# Choosing a blur length from an error–distance plot

Fourier sums for the strain around a buried dot converge slowly because the dot has sharp faces. A common remedy is to multiply each component of wavevector $q$ by a smooth filter, here $W=e^{-x}(1+x+x^2/2)$ with $x=\sigma^2q^2/2$. This blurs the faces over a length $\sigma$. A large $\sigma$ makes the sum short, but spoils the strain near a face.

Suppose you want the normal strain $e_{zz}$ correct to 0.01 % strain at every point 1.0 nm or more from a broad, flat facet. What is the largest $\sigma$ you can use?

The plot answers this for one flat face of a layer with 7 % misfit, calculated in linear elasticity with rounded constants in the range of InAs in GaAs. The strain jumps by 13.3 % across the face.

## Step 1: Find what $\sigma$ changes

In panel (a), compare the three curves at the left edge, then at the tops of their humps. The heights agree; only the positions move. A smaller $\sigma$ therefore doesn't reduce the error at the face, which stays at half the strain jump. It only narrows the damaged zone.

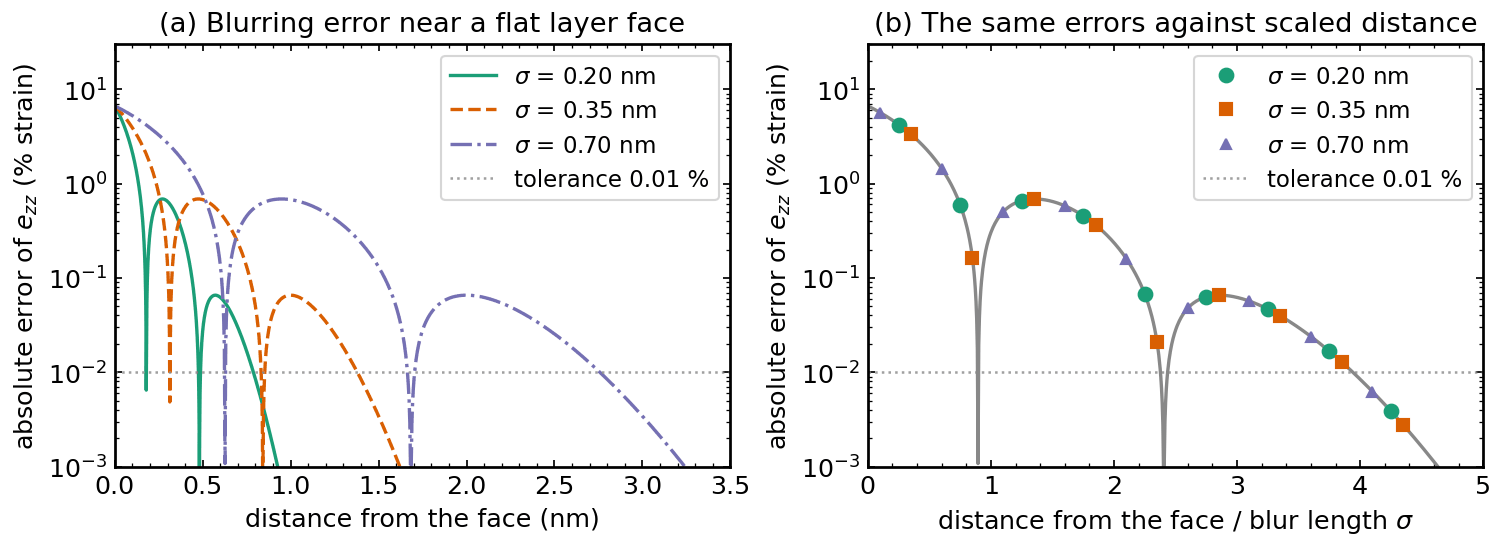

Panel (b) uses this: with distance divided by $\sigma$, all the points fall on one curve, which serves for any blur length.

## Step 2: Read the dips as sign changes

The filter is flat near $q=0$, so its real-space profile must have negative parts, and the blurred step overshoots. The signed error passes through zero at each dip, and the logarithmic axis shows only its size. The true minimum is zero, so the depth at which a drawn dip ends reflects the spacing of the plotted points. That is why the first teal and orange dips in (a) stop at different heights.

Dips can also mislead a convergence test. Go up panel (a) at 0.31 nm. The orange curve is in a dip, while the teal one, with the *smaller* blur, is at about 0.6 %. Reducing $\sigma$ has made this point worse. Test convergence over a range of distances, never at one point.

## Step 3: Take the last crossing

In panel (b), follow the grey curve to the right until it goes below the dotted line and stays there. Call the scaled distance at that crossing $u$. For a closest reading point at distance $d$, the condition is

$$\sigma\le \frac{d}{u}.$$

With $d=1.0$ nm, your reading should give $\sigma\approx0.25$ nm. Panel (a) provides a check: at 1.0 nm the teal curve is already below the tolerance for good, while the orange one is on top of a hump above it.

## Step 4: Price the tolerance

The largest wavevector needed grows as $1/\sigma$, so in a fixed three-dimensional cell the number of terms grows as $\sigma^{-3}$. Now relax the tolerance to 0.1 %. The second hump no longer reaches the line, and the last crossing moves to the slope before the second dip. This allows $\sigma\approx0.45$ nm, and the sum shrinks by a factor of

$$\left(\frac{0.45}{0.25}\right)^3\approx5.8.$$

The saving doesn't come evenly. As the tolerance rises past the top of the second hump, the required scaled distance drops at once from about 2.9 to 2.3. That step alone halves the number of terms, since $(2.9/2.3)^3\approx2.0$. If your tolerance lies just under a hump, a slight relaxation is worth considering.

## Step 5: Carry the curve to your own case

The error is proportional to the strain jump. For half the misfit, with the same elastic constants and facet orientation, leave the curve as it is and read it at twice your tolerance.

Two conditions apply. Other faces, edges and corners must be many blur lengths away, because each adds an error of its own. The finite periodic cell also causes an error, which this plot leaves out and which no choice of $\sigma$ removes.

For the stated purpose, then, set $\sigma=0.25$ nm. Going down to 0.20 nm would nearly double the sum, and would pay only if you need strains closer to the facet or a tighter tolerance.